Friedel-screened solutes in a potassium-like monovalent host, 1 at.%. Solute valences: A zero, B two, C one. The scatterer is a square barrier or well the size of the atomic sphere, its height or depth set by the charge to be screened. Swelling pushes host ions away and makes that charge more negative.

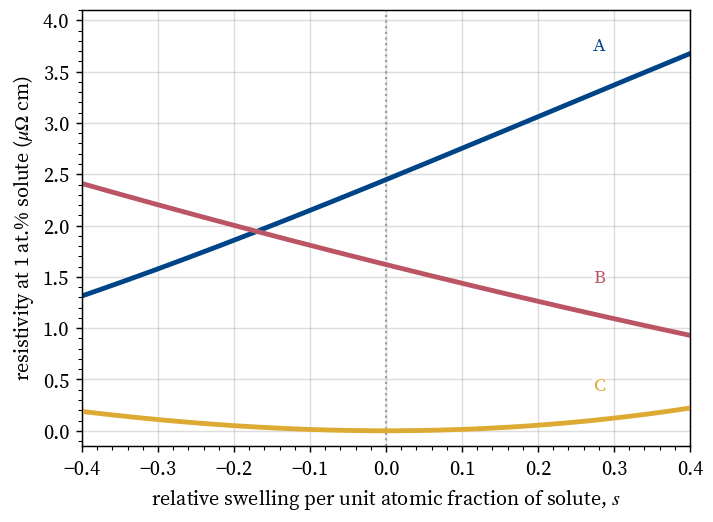

On the dotted line there is no swelling, so A carries charge −1 and B +1. The rule we all learn, resistivity proportional to valence difference squared, puts A and B at the same height there. They aren't: their crossing lies well to the left. The repulsive solute scatters more.

Guess: the square rule is a weak-scattering result, blind to sign. At a full unit of charge, a well draws the $l=1$ wave inward and a barrier keeps it out, so the same total screening is shared differently among the partial waves.

Test at $s=0$. Phase shifts $\delta_0,\delta_1,\delta_2$ (rad) from the square potential:

- A: −0.77, −0.21, −0.03
- B: +0.61, +0.27, +0.03

The Friedel sum weights them 1, 3, 5 and gives nearly the same magnitude for both, as it must. Resistivity, however, depends on differences between neighbours, mainly

$$\sin^2(\delta_0-\delta_1)+2\sin^2(\delta_1-\delta_2).$$

- A: 0.282 + 0.064 = 0.346
- B: 0.111 + 0.113 = 0.224

Ratio 1.54. Dividing the two heights on the dotted line gives the same to within reading error. B gains in the second term, but loses far more in the first.

C shows where the square rule survives: nearly a parabola, since its charge stays below 0.3 in magnitude. Even so, its right end, the repulsive side, is slightly higher than its left.

So equal and opposite charges need not give equal resistivities. The factor of about 1.5 belongs to this potential; the screening charge alone doesn't fix it.